Dear Clara,

For the tungsten particles in your chamber, the diameter at which diffusion and settling balance across the gap follows from the particle's weight and the temperature. The gas drag cancels, provided that one drag law serves both motions. I first set out a calculation that breaks this condition, then repair it.

\section*{Model and conventions}

The gap has height $H=30$~mm, with $z$ measured upwards from the floor. Gas and walls are at $T=650$~K, the gas is at rest, and the particles are dilute and uncharged. I represent them by compact metal spheres of diameter $d$ and an assumed density $\rho_p=19000$~kg\,m$^{-3}$, so that $m=\pi\rho_p d^3/6$. The diameters below belong to this model. I take $g=9.81$~m\,s$^{-2}$.

The settling speed $v_s$ is counted positive downwards and $D$ is the particle's diffusion coefficient. The gap Peclet number
\begin{equation}
\mathrm{Pe}=\frac{v_sH}{D}=\frac{H^2/D}{H/v_s}
\label{pe}
\end{equation}
is the ratio of a diffusion time to a settling time. By convention, the two processes balance at $\mathrm{Pe}=1$.

The wrong calculation also needs a gas. I use a model carrier gas of molecular mass $m_g=2.016$~amu at pressure $p=1000$~Pa, with an assumed viscosity $\eta=$ 1.5 × 10⁻⁵ Pa\,s that does not vary with pressure.

\section*{A wrong attempt}

\textbf{This calculation is wrong, and so is its answer.}

The particle falls through a viscous gas, so the attempt takes Stokes drag for settling:
\begin{equation}
v_s=\frac{mg}{\zeta_S},\qquad \zeta_S=3\pi\eta d .
\label{stokes}
\end{equation}
For diffusion it notes that the particle is small compared with the mean free path, and takes the free-molecular friction coefficient for specular reflection at speeds far below the thermal speed of the gas:
\begin{equation}
D=\frac{k_BT}{\zeta_K},\qquad
\zeta_K=\frac{2}{3}\,d^2p\,\sqrt{\frac{2\pi m_g}{k_BT}} .
\label{kinetic}
\end{equation}
The two friction coefficients have the ratio
\begin{equation}
\frac{\zeta_K}{\zeta_S}=\frac{d}{\ell},\qquad
\ell=\frac{9\pi\eta}{2p}\sqrt{\frac{k_BT}{2\pi m_g}} ,
\label{ell}
\end{equation}
where $\ell=139$~$\mu$m at the stated pressure. Inserting both expressions into \eqref{pe} gives
\begin{equation}
\mathrm{Pe}_{\rm wrong}=\frac{mgH}{k_BT}\,\frac{d}{\ell}
=\frac{\pi\rho_p gH\,d^4}{6k_BT\,\ell}.
\label{wrongpe}
\end{equation}
Setting this equal to 1 yields the wrong crossover
\begin{equation}
d_{\rm wrong}=\left(\frac{6k_BT\,\ell}{\pi\rho_pgH}\right)^{1/4}
=144\ \mathrm{nm}.
\label{wrongd}
\end{equation}

\section*{The symptom}

Since $\ell\propto 1/p$, equation \eqref{wrongd} makes the crossover vary as $p^{-1/4}$. A tenfold rise in pressure would multiply it by 0.562. To see why this dependence is a fault, close the gap and let its walls reflect the particles. In the steady state the upward particle flux vanishes:
\begin{equation}
-D\,\frac{dn}{dz}-v_s n=0
\quad\Longrightarrow\quad
n(z)=n(0)\,e^{-v_sz/D}.
\label{profile}
\end{equation}
This closed system is isothermal and in equilibrium. With gas buoyancy neglected, the potential energy of a particle is $mgz$, and Boltzmann's law requires
\begin{equation}
n(z)=n(0)\,e^{-mgz/(k_BT)} .
\label{boltzmann}
\end{equation}
Neither viscosity nor pressure appears in this profile. Comparing the exponents gives a condition on every admissible pair of transport coefficients in this model:
\begin{equation}
\frac{v_s}{D}=\frac{mg}{k_BT}.
\label{condition}
\end{equation}

The pair \eqref{stokes} and \eqref{kinetic} gives instead $v_s/D=(mg/k_BT)(d/\ell)$. Take a particle of diameter 30~nm. Boltzmann's law gives its density profile a decay height of 3.41~mm, while the mismatched pair gives 15.7~m. The latter would be the equilibrium profile at a temperature $T\ell/d$ of 3.00 × 10⁶ K, although everything in the chamber is at 650~K.

\section*{The faulty line}

The fault is in \eqref{stokes}, where $\zeta_S$ enters the settling speed of a particle whose diffusion coefficient contains $\zeta_K$. Both coefficients describe the momentum that the same sphere gives to the same gas at low speed. One particle in one gas state has one such coefficient.

The choice between the two laws can be checked with the mean free path, defined here by
\begin{equation}
\lambda=\frac{\eta}{p}\sqrt{\frac{\pi k_BT}{2m_g}} .
\end{equation}
It is 30.8~$\mu$m at 1000~Pa. Stokes drag with a no-slip surface presupposes $d\gg\lambda$, whereas $d_{\rm wrong}$ is less than a tenth of $\lambda$. The free-molecular law therefore belongs in both places. The crossover itself does not need that decision, as the mended derivation shows.

\section*{The mended derivation}

Let $\zeta$ be the friction coefficient of the particle, whatever its dependence on diameter, pressure and surface reflection. The premises are a drag force linear in velocity and a velocity that relaxes over a distance short compared with the gap. At terminal speed, drag balances weight:
\begin{equation}
\zeta v_s=mg
\quad\Longrightarrow\quad
v_s=\frac{mg}{\zeta}.
\label{settle}
\end{equation}
For the thermal motion, equipartition gives each velocity component the variance $k_BT/m$. Linear drag makes its correlation decay at the rate $\zeta/m$. The diffusion coefficient is the time integral of that correlation:
\begin{equation}
D=\int_0^\infty \frac{k_BT}{m}\,e^{-\zeta t/m}\,dt
=\frac{k_BT}{\zeta}.
\label{einstein}
\end{equation}
The same $\zeta$ stands in \eqref{settle} and \eqref{einstein}, so it cancels from the quotient:
\begin{equation}
\mathrm{Pe}=\frac{mg}{\zeta}\,H\,\frac{\zeta}{k_BT}
=\frac{mgH}{k_BT}
=\frac{\pi\rho_pgH\,d^3}{6k_BT}.
\label{right}
\end{equation}
This satisfies condition \eqref{condition}. A slip correction $C$ changes the friction to $\zeta=3\pi\eta d/C$, multiplies both $v_s$ and $D$ by $C$, and leaves \eqref{right} unchanged. Setting $\mathrm{Pe}=1$ gives
\begin{equation}
d_*=\left(\frac{6k_BT}{\pi\rho_pgH}\right)^{1/3}
=14.5\ \mathrm{nm}.
\label{dstar}
\end{equation}

Buoyancy would replace $\rho_p$ by $\rho_p-\rho_g$, where $\rho_g=pm_g/(k_BT)$ for an ideal gas. Even at 10000~Pa, the highest pressure considered below, $\rho_g/\rho_p$ is 2.0 × 10⁻⁷ in this model. Dropping $\rho_g$ leaves the printed digits of $d_*$ unchanged.

\section*{The size of the error}

Dividing \eqref{wrongd} by \eqref{dstar} gives
\begin{equation}
\frac{d_{\rm wrong}}{d_*}=\left(\frac{\ell}{d_*}\right)^{1/4}
=9.88.
\label{error}
\end{equation}
The wrong crossover diameter is too large by this factor, and the corresponding particle mass is too large by a factor of 965. The latter factor is also the true Peclet number at $d_{\rm wrong}$. The attempt thus reports a balance where settling dominates.

The same comparison at three pressures, with the other inputs fixed, reads:

\begin{center}
\begin{tabular}{ccc}
\hline
$p$ (Pa) & $d_{\rm wrong}$ (nm) & $d_*$ (nm)\\
\hline
100 & 255 & 14.5\\
1000 & 144 & 14.5\\
10000 & 80.7 & 14.5\\
\hline
\end{tabular}
\end{center}

Interchanging the two drag laws, with free-molecular drag for settling and Stokes drag for diffusion, reverses the direction of the error. Then $\mathrm{Pe}$ acquires the factor $\ell/d$, and the false crossover becomes $(d_*^3/\ell)^{1/2}=0.149$~nm at 1000~Pa.

\section*{What it changes on your walls}

Suppose that particles start at mid-height and stick to whichever horizontal wall they reach first. Let $u(z)$ be the probability that a particle starting at $z$ reaches the ceiling first. It obeys
\begin{equation}
D\,u''-v_su'=0,\qquad u(0)=0,\quad u(H)=1,
\end{equation}
with the solution
\begin{equation}
u(z)=\frac{e^{\mathrm{Pe}\,z/H}-1}{e^{\mathrm{Pe}}-1},
\qquad
u(H/2)=\frac{1}{1+e^{\mathrm{Pe}/2}} .
\label{ceiling}
\end{equation}
At the crossover, 37.8 percent of the particles reach the ceiling. Without gravity the share would be one half.

For particles of 30~nm, equation \eqref{right} gives $\mathrm{Pe}=8.81$, and 1.21 percent reach the ceiling. The mismatched drag laws predict 49.98 percent, an almost even division between ceiling and floor. The diffusion description applies to this case: with free-molecular drag at 1000~Pa, the velocity relaxation length $\sqrt{mk_BT}/\zeta_K$ is 53.4~$\mu$m, less than a tenth of the decay height $k_BT/(mg)$.

The share of particles that reach the ceiling from mid-height is plotted against their diameter, for one drag law and for the mismatched pair, with the gap at 30 mm, the temperature at 650 K, the pressure at 1000 Pa and the other inputs as above. Each curve meets the horizontal line where its own Peclet number is 1, at 14.5 nm for the single law and at 144 nm for the mismatched pair. Between these diameters the mismatched pair still sends many particles to the ceiling, while the true share falls almost to zero.

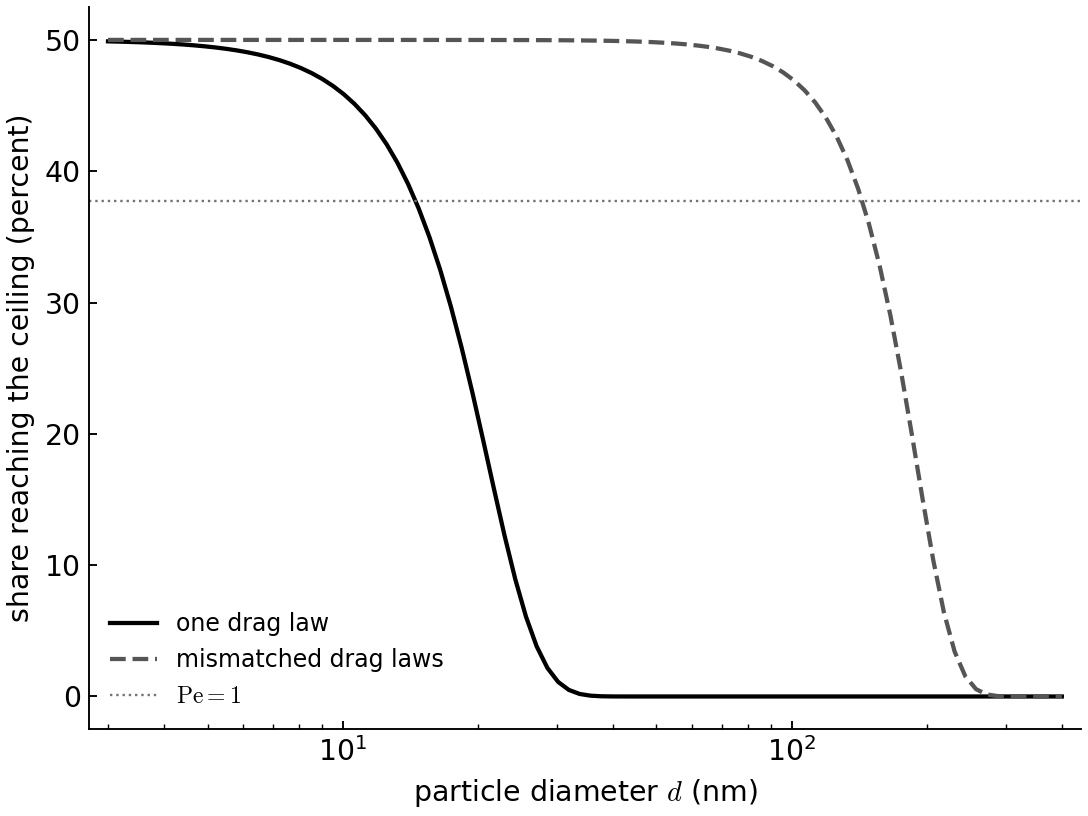

Before using any pair of calculated transport coefficients in this model, form the number $v_sk_BT/(Dmg)$. Condition \eqref{condition} requires it to be 1. For the mismatched pair it is $d/\ell$, so this one quotient exposes the error before a crossover is computed.

Yours,

Martin